# Series-resistance law for molecular deposition: boric acid vapour on a hydrophilic silicon wafer

A vapour kept at number density $C$ beyond a stagnant gas layer of thickness $d$ deposits on a wafer with the steady flux

$$J=\frac{C}{\dfrac{d}{D}+\dfrac{4}{sv}\left(1-\dfrac{s}{2}\right)}.\tag{1}$$

Here $D$ is the diffusivity of the vapour in the carrier gas, $s$ the sticking probability per impact and $v$ the mean molecular speed. The comments below derive this law and then invert it, to obtain $D$ and $s$ with their errors from six boron deposits.

## Comments on the law

**1. At "stagnant layer": the premises.** The wafer is the plane $x=0$, and the layer fills $0<x<d$. The gas is at rest, laterally uniform and at the temperature $T$ of the wafer. The vapour is dilute and is neither made nor destroyed within the layer. Fick's law with constant $D$ is taken to hold down to the wafer, and the kinetic length $\ell=3D/v$ is taken to be small compared with $d$.

A molecule that strikes the wafer stays for good with probability $s$, where $0<s\le1$, and otherwise returns to the gas. This probability depends neither on the molecule's velocity nor on the amount already deposited. The flux $J$ is counted positive toward the wafer.

**2. At the factor $1-s/2$: where it comes from.** Let $m$ be the molecular mass and $u$ the velocity component toward the wafer. The normalised Maxwell distribution and the mean speed are

$$\varphi(u)=\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/2k_BT},\qquad v=\sqrt{\frac{8k_BT}{\pi m}}.$$

Since $\varphi$ is even in $u$, it carries no net flux, and the gas above an absorbing wafer needs an odd term as well. As a further premise we take the distribution at the surface to be a drifting Maxwellian, kept to first order in the drift:

$$f(u)=\left(c_0+\frac{mJu}{k_BT}\right)\varphi(u).$$

Its integral is the surface concentration $c_0$. Its first moment is $J$, because the mean of $u^2$ over $\varphi$ is $k_BT/m$. Over the half range $u>0$, the integrals of $u\varphi$ and $u^2\varphi$ are $v/4$ and $k_BT/2m$. The arriving and departing fluxes are therefore

$$\Gamma_{\rm in}=\frac{c_0v}{4}+\frac J2,\qquad \Gamma_{\rm out}=\frac{c_0v}{4}-\frac J2.$$

We impose the wall condition on these two fluxes: $\Gamma_{\rm out}=(1-s)\Gamma_{\rm in}$, which is the same as $J=s\Gamma_{\rm in}$. Collecting the terms in $J$ gives $J(1-s/2)=sc_0v/4$, or

$$c_0=rJ,\qquad r=\frac{4}{sv}\left(1-\frac s2\right)=\frac{4}{sv}-\frac2v.\tag{2}$$

The factor thus arises because half of the net flux appears as extra impacts. For $s=1$, equation (2) gives $J=c_0v/2$ and $\Gamma_{\rm out}=0$, as a wall that returns nothing requires.

**3. At "series": why the two terms add.** In the steady state the same flux crosses every plane of the layer. Fick's law, $J=D\,dc/dx$, then makes the concentration linear in $x$, and with (2)

$$c_{\rm st}(x)=J\left(r+\frac xD\right).$$

Setting $c_{\rm st}(d)=C$ gives

$$R\equiv\frac CJ=\frac dD+r,\tag{3}$$

which is (1). The concentration drop $Jd/D$ across the gas and the remainder $Jr$ at the surface are proportional to one and the same flux, so their coefficients add. We call $R$ the total resistance, $d/D$ the gas resistance and $r$ the surface resistance. Each has the dimension of time over length.

**4. At "crossover": what it means for a measurement.** Deposition is called sticking-controlled when $r>d/D$ and diffusion-controlled when $r<d/D$. The two resistances are equal at

$$s_\times=\frac{4D}{vd+2D}\approx\frac{4D}{vd}.\tag{4}$$

The short form exceeds $s_\times$ by the fraction $2D/(vd)=2\ell/3d$. The premise $\ell\ll d$ therefore makes both this fraction and $s_\times$ itself small.

Differentiating (1) gives the response of the flux to the sticking probability:

$$\frac{\partial\ln J}{\partial\ln s}=\frac{4}{svR}=\frac{1}{1-s+s/s_\times}.$$

If $D$ and $d$ are known, a relative error in one measured flux enters the inferred $s$ multiplied by $1-s+s/s_\times$. This multiplier is close to 1 for $s\ll s_\times$ and grows in proportion to $s$ for $s\gg s_\times$. A measurement of $s$ thus calls for a small gas resistance, while a measurement of $D$ calls for a gas resistance that is a large part of $R$.

## Comments on the inversion

**5. At the data.** The following values are made for this exercise and rounded as data are. The parameters inferred from them belong to the model of comments 1 and 2, in which the hydrophilic silicon surface is described by the single number $s$.

A plane source parallel to the wafer holds boric acid vapour, H₃BO₃, at $C=$ 1.0 × 10¹⁰ cm⁻³. The temperature is 295 K and the molecular mass is 61.83 amu, so that $v=$ 318 m/s. In each run a fresh wafer is exposed for $t=$ 1800 s, after which its boron areal density $N$ is read. Each deposited molecule leaves one boron atom.

The distance between source and wafer is set on a scale with reading $z$. The zero of this scale is unknown, so the layer thickness is $d=z+\delta$ with an offset $\delta$ common to all runs.

| Run | Reading $z$ (mm) | Carrier pressure (kPa) | Boron $N$ (cm⁻²) |
|---|---|---|---|
| 1 | 1.0 | 100 | 3.66 × 10¹² |
| 2 | 2.0 | 100 | 2.97 × 10¹² |
| 3 | 4.0 | 100 | 2.44 × 10¹² |
| 4 | 7.0 | 100 | 1.75 × 10¹² |
| 5 | 10.0 | 100 | 1.46 × 10¹² |
| 6 | 4.0 | 25 | 4.41 × 10¹² |

Each $N$ has an independent Gaussian error with relative standard deviation $\varepsilon=$ 3 %. The value of $C$ has a relative standard error $\varepsilon_C=$ 5 %, shared by all six runs. The readings $z$, the pressures, $T$ and $t$ are treated as free of error. The unknowns are $s$, $\delta$ and the diffusivity $D$ at 100 kPa. All errors are propagated to first order.

**6. At the choice of variable: why $Ct/N$.** We take the flux to be steady throughout the exposure, so that $N=Jt$; comment 14 bounds the error of this step. Each run then yields a resistance and its standard error,

$$R_i=\frac{Ct}{N_i},\qquad \sigma_i=\varepsilon R_i.$$

The shared error in $C$ is set aside until comment 11. By (3), runs 1 to 5 lie on a straight line:

$$R=\frac zD+\left(\frac\delta D+r\right).\tag{5}$$

The slope gives $D$, but the intercept mixes the offset with the surface resistance. Replacing $\delta$ by $\delta+\eta$ and $r$ by $r-\eta/D$ leaves (5) unchanged for any length $\eta$. Further runs at the same pressure, however precise, therefore cannot separate $\delta$ from $r$.

**7. At the fit: why the line is centred.** Give runs 1 to 5 the weights $w_i=1/\sigma_i^2$, which count as fixed numbers to first order in $\varepsilon$. With sums over these five runs, define

$$W=\sum w_i,\qquad \bar z=\frac1W\sum w_iz_i,\qquad Q=\sum w_i(z_i-\bar z)^2.$$

Write the line as $A+b(z-\bar z)$, with $b=1/D$, and minimise

$$\chi^2=\sum w_i\,[R_i-A-b(z_i-\bar z)]^2.$$

Because $\sum w_i(z_i-\bar z)=0$, the two normal equations decouple:

$$A=\frac1W\sum w_iR_i,\qquad b=\frac1Q\sum w_i(z_i-\bar z)R_i.\tag{6}$$

Both are linear in the independent $R_i$, and $w_i^2\sigma_i^2=w_i$. Their variances and covariance follow at once:

$$\sigma_A^2=\frac1W,\qquad \sigma_b^2=\frac1Q,\qquad \operatorname{cov}(A,b)=\frac{\sum w_i(z_i-\bar z)}{WQ}=0.\tag{7}$$

Centring thus supplies two uncorrelated quantities, whose contributions to any later result add in quadrature.

The data give $\bar z=$ 2.93 mm, $A=$ 6.63 ± 0.09 s/cm and $b=$ 8.35 ± 0.36 s/cm². Hence $D=1/b=$ 0.120 cm²/s.

| Run | $R_i$ (s/cm) | $\sigma_i$ (s/cm) | Fitted line (s/cm) | Residual divided by $\sigma_i$ |
|---|---|---|---|---|
| 1 | 4.92 | 0.15 | 5.02 | -0.67 |
| 2 | 6.06 | 0.18 | 5.85 | 1.15 |
| 3 | 7.38 | 0.22 | 7.52 | -0.66 |
| 4 | 10.29 | 0.31 | 10.03 | 0.83 |
| 5 | 12.33 | 0.37 | 12.54 | -0.56 |

Five points and two fitted parameters leave three degrees of freedom, for which $\chi^2$ has mean 3 and standard deviation $\sqrt6$. The value found, $\chi^2=$ 3.2, lies within one standard deviation of the mean. The data are consistent with the linear form (5).

**8. At the sixth run: how pressure separates the intercept.** By the kinetic theory of dilute gases, the diffusivity at fixed temperature and carrier composition is inversely proportional to pressure. We take $s$ to be the same at both pressures. Lowering the pressure by the factor $q=$ 0.25 then multiplies the gas resistance by $q$ and leaves $r$ unchanged.

Put $h=z_6-\bar z$, and let $L=A+bh$ be the value of the fitted line at the reading of run 6. The two pressures give

$$L=\frac{z_6+\delta}{D}+r,\qquad R_6=q\,\frac{z_6+\delta}{D}+r.$$

Eliminating first the gas resistance and then $r$ yields

$$r=\frac{R_6-q(A+bh)}{1-q},\qquad \delta=\frac{A-R_6}{(1-q)\,b}+\frac{h}{1-q}-z_6.\tag{8}$$

Run 6 adds one datum and one independent parameter, so it can be fitted with zero residual whatever $A$ and $b$ are. Equations (6) and (8) are therefore the weighted least-squares solution for all six runs together. For the same reason, run 6 provides no test of the premise that $s$ is independent of pressure.

With $R_6=$ 4.08 ± 0.12 s/cm and $L=$ 7.52 s/cm, we find $r=$ 2.93 s/cm and $\delta=$ 1.49 mm. Solving (2) for the sticking probability gives

$$s=\frac{4}{vr+2},\tag{9}$$

so that $s=$ 4.29 × 10⁻⁵.

**9. At the intercept: what ignoring the offset would cost.** The line of comment 7 meets $z=0$ at $A-b\bar z=$ 4.18 s/cm. Reading this intercept as $r$ in (9) would give $s=$ 3.01 × 10⁻⁵, which is 30 % below the value just found. The five-point fit would have the same $\chi^2$, by the invariance shown in comment 6. A good straight line is thus no evidence that the intercept is the surface resistance.

The six resistances $R_i$ are compared with the model lines for 100 kPa and 25 kPa, plotted against the reading $z$ with $D$, $\delta$ and $r$ held at their fitted values. The two lines differ in slope by the factor $q$ and meet at $z=-\delta$, where the layer thickness vanishes and only $r=$ 2.93 s/cm remains. At $z=0$ the line through runs 1 to 5 already lies above $r$ by $\delta/D=$ 1.25 s/cm, the gas resistance hidden in the offset.

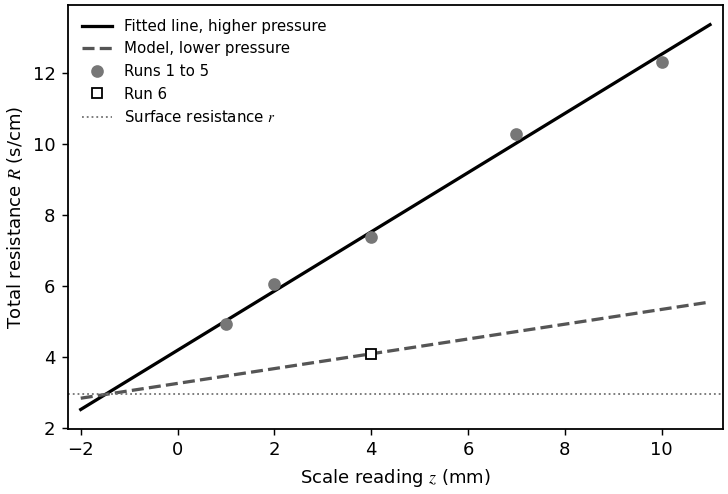

## Comments on the errors

**10. At the scatter: from the readings to $D$, $s$ and $\delta$.** Every result is a function of $A$, $b$ and $R_6$. These three are uncorrelated, by (7) and because run 6 does not enter the line. Let $\Delta$ denote a small change. Differentiating $D=1/b$ and (8) gives

$$\frac{\Delta D}{D}=-\frac{\Delta b}{b},\qquad \Delta r=\frac{\Delta R_6-q\,\Delta A-qh\,\Delta b}{1-q},$$

$$\Delta\delta=\frac{1}{(1-q)\,b}\left[\Delta A-\Delta R_6-\frac{A-R_6}{b}\,\Delta b\right].$$

On squaring and averaging, the cross terms drop out. This leaves $\sigma_D/D=\sigma_b/b$ and

$$\sigma_r^2=\frac{\sigma_6^2+q^2\left(\sigma_A^2+h^2\sigma_b^2\right)}{(1-q)^2},\tag{10}$$

$$\sigma_\delta^2=\frac{\sigma_A^2+\sigma_6^2+(A-R_6)^2\sigma_b^2/b^2}{(1-q)^2\,b^2}.\tag{11}$$

From (9), $d\ln s/d\ln r=-vr/(vr+2)=-(1-s/2)$, and therefore

$$\frac{\sigma_s}{s}=\left(1-\frac s2\right)\frac{\sigma_r}{r}.\tag{12}$$

The values are $\sigma_D/D=$ 4.3 %, $\sigma_r=$ 0.17 s/cm, $\sigma_s/s=$ 5.7 % and $\sigma_\delta=$ 0.30 mm. The offset differs from zero by 4.9 standard errors.

In (10) the errors of the line are damped by the factor $q$, and run 6 supplies 96 % of the variance of $r$. Repeating run 6 once and averaging would halve that part, which reduces $\sigma_s$ more than removing the whole error of the line would.

**11. At the concentration: an error that does not average out.** Suppose the true concentration is $gC$. All six true resistances are then $g$ times those computed, and so are $A$, $b$ and $r$. The weights change by a common factor, which leaves $\bar z$ and $\chi^2$ as they were. The residuals therefore cannot reveal this error.

In (8), $\delta$ depends on the resistances through the ratio $(A-R_6)/b$, so it is unaffected. For $g$ near 1, the other two parameters shift by

$$\frac{\Delta D}{D}=-(g-1),\qquad \frac{\Delta s}{s}=-\left(1-\frac s2\right)(g-1).$$

The calibration error is independent of the scatter, so the total relative errors are

$$\sqrt{\frac{\sigma_b^2}{b^2}+\varepsilon_C^2}\quad\text{for }D,\qquad \left(1-\frac s2\right)\sqrt{\frac{\sigma_r^2}{r^2}+\varepsilon_C^2}\quad\text{for }s.$$

They amount to 6.6 % and 7.6 %. More runs with the same calibration reduce $\sigma_b$ and $\sigma_r$ but leave the term $\varepsilon_C$ in place.

**12. At the crossover again: a result free of the calibration.** For a given surface, the two resistances are equal at the thickness $d_\times=Dr=r/b$. The factor $g$ cancels from this ratio. Since $r$ itself depends on $b$, the two contributions of $\Delta b$ must be combined before squaring:

$$\left(\frac{\sigma_{d_\times}}{d_\times}\right)^2=\frac{\sigma_6^2+q^2\sigma_A^2}{(1-q)^2r^2}+\left[\frac1b+\frac{qh}{(1-q)\,r}\right]^2\sigma_b^2.$$

At 100 kPa the result is $d_\times=$ 3.51 ± 0.26 mm.

With the fitted parameters, run 1 has $d=$ 2.49 mm, for which (4) gives $s_\times=$ 6.04 × 10⁻⁵. This exceeds $s$, so run 1 is sticking-controlled. Run 5 has $d=$ 11.5 mm and $s_\times=$ 1.31 × 10⁻⁵, which is below $s$, so it is diffusion-controlled. The surface accounts for 58 % of the total resistance in run 1, 23 % in run 5 and 72 % in run 6.

**13. At large $s$: where the estimate turns into a bound.** Consider another surface, measured in a single pair of runs at one thickness and the two pressures. With $G=d/D$ at the higher pressure, the resistances are $G+r$ and $qG+r$, each with relative error $\varepsilon$. The elimination that led to (8) now gives

$$\sigma_r=\frac{\varepsilon}{1-q}\sqrt{(qG+r)^2+q^2(G+r)^2}\;>\;\sigma_{\min}=\frac{\sqrt2\,\varepsilon qG}{1-q}.$$

The inequality holds because the root increases with $r$. By (9), a surface with

$$s>s_{\rm lim}=\frac{4}{v\sigma_{\min}+2}$$

has a resistance smaller than its own standard error. Such a pair of runs bounds $r$ from above, and hence $s$ from below, but does not distinguish the surface from a perfect absorber. For the thickness of run 6 and the fitted $D$, $\sigma_{\min}=$ 0.065 s/cm and $s_{\rm lim}=$ 0.0019. A thinner layer or a smaller $q$ lowers $\sigma_{\min}$ and raises this limit.

The factor $1-s/2$ can be judged on the same scale. By (2), it lowers $r$ by the constant $2/v=$ 6.3 × 10⁻⁵ s/cm, less than a thousandth of the $\sigma_r$ of comment 10. The six runs therefore determine $s$ but cannot test this factor.

**14. At "steady": the start of the exposure.** Let the layer be free of vapour when the source is switched on, and let the concentration then obey $\partial c/\partial t=D\,\partial^2c/\partial x^2$. Define the accumulated deficit

$$U(x)=\int_0^\infty\left[c_{\rm st}(x)-c(x,t')\right]dt'.$$

Integrating the diffusion equation and its boundary conditions over time gives

$$DU''=-c_{\rm st},\qquad U(d)=0,\qquad DU'(0)=\frac{U(0)}{r}.$$

At long times the deposit falls short of $Jt$ by $M=U(0)/r$. Multiplying the first equation by $d-x$ and integrating by parts across the layer yields

$$M\,(d+Dr)=\int_0^d(d-x)\,c_{\rm st}\,dx=J\left(\frac{rd^2}{2}+\frac{d^3}{6D}\right).$$

Thus $M=Jt_L$, with the time lag

$$t_L=\frac{d^2}{6D}\,\frac{3r+d/D}{r+d/D}.$$

By the maximum principle $c\le c_{\rm st}$, so the shortfall at any finite time is at most $M$. The relative error of $N=Jt$ is then at most $t_L/t$. With the fitted parameters the longest lag is that of run 5, 2.7 s. It is 0.15 % of the exposure, less than a tenth of $\varepsilon$.

The two smallness premises of comment 1 can be checked as well. The largest value of $\ell/d$ in the six runs is 8.2 × 10⁻⁵, and the largest mole fraction of the vapour is 1.6 × 10⁻⁹. Both are below a thousandth.

**15. At the result.** Under the premises of comments 1, 2 and 8, the six deposits give the following parameters of the model, with errors of one standard deviation.

| Parameter | Value | Error from scatter | Error including calibration |
|---|---|---|---|
| Diffusivity $D$ at 100 kPa | 0.120 cm²/s | 4.3 % | 6.6 % |
| Sticking probability $s$ | 4.29 × 10⁻⁵ | 5.7 % | 7.6 % |
| Scale offset $\delta$ | 1.49 mm | 0.30 mm | 0.30 mm |
| Crossover thickness $d_\times$ at 100 kPa | 3.51 mm | 0.26 mm | 0.26 mm |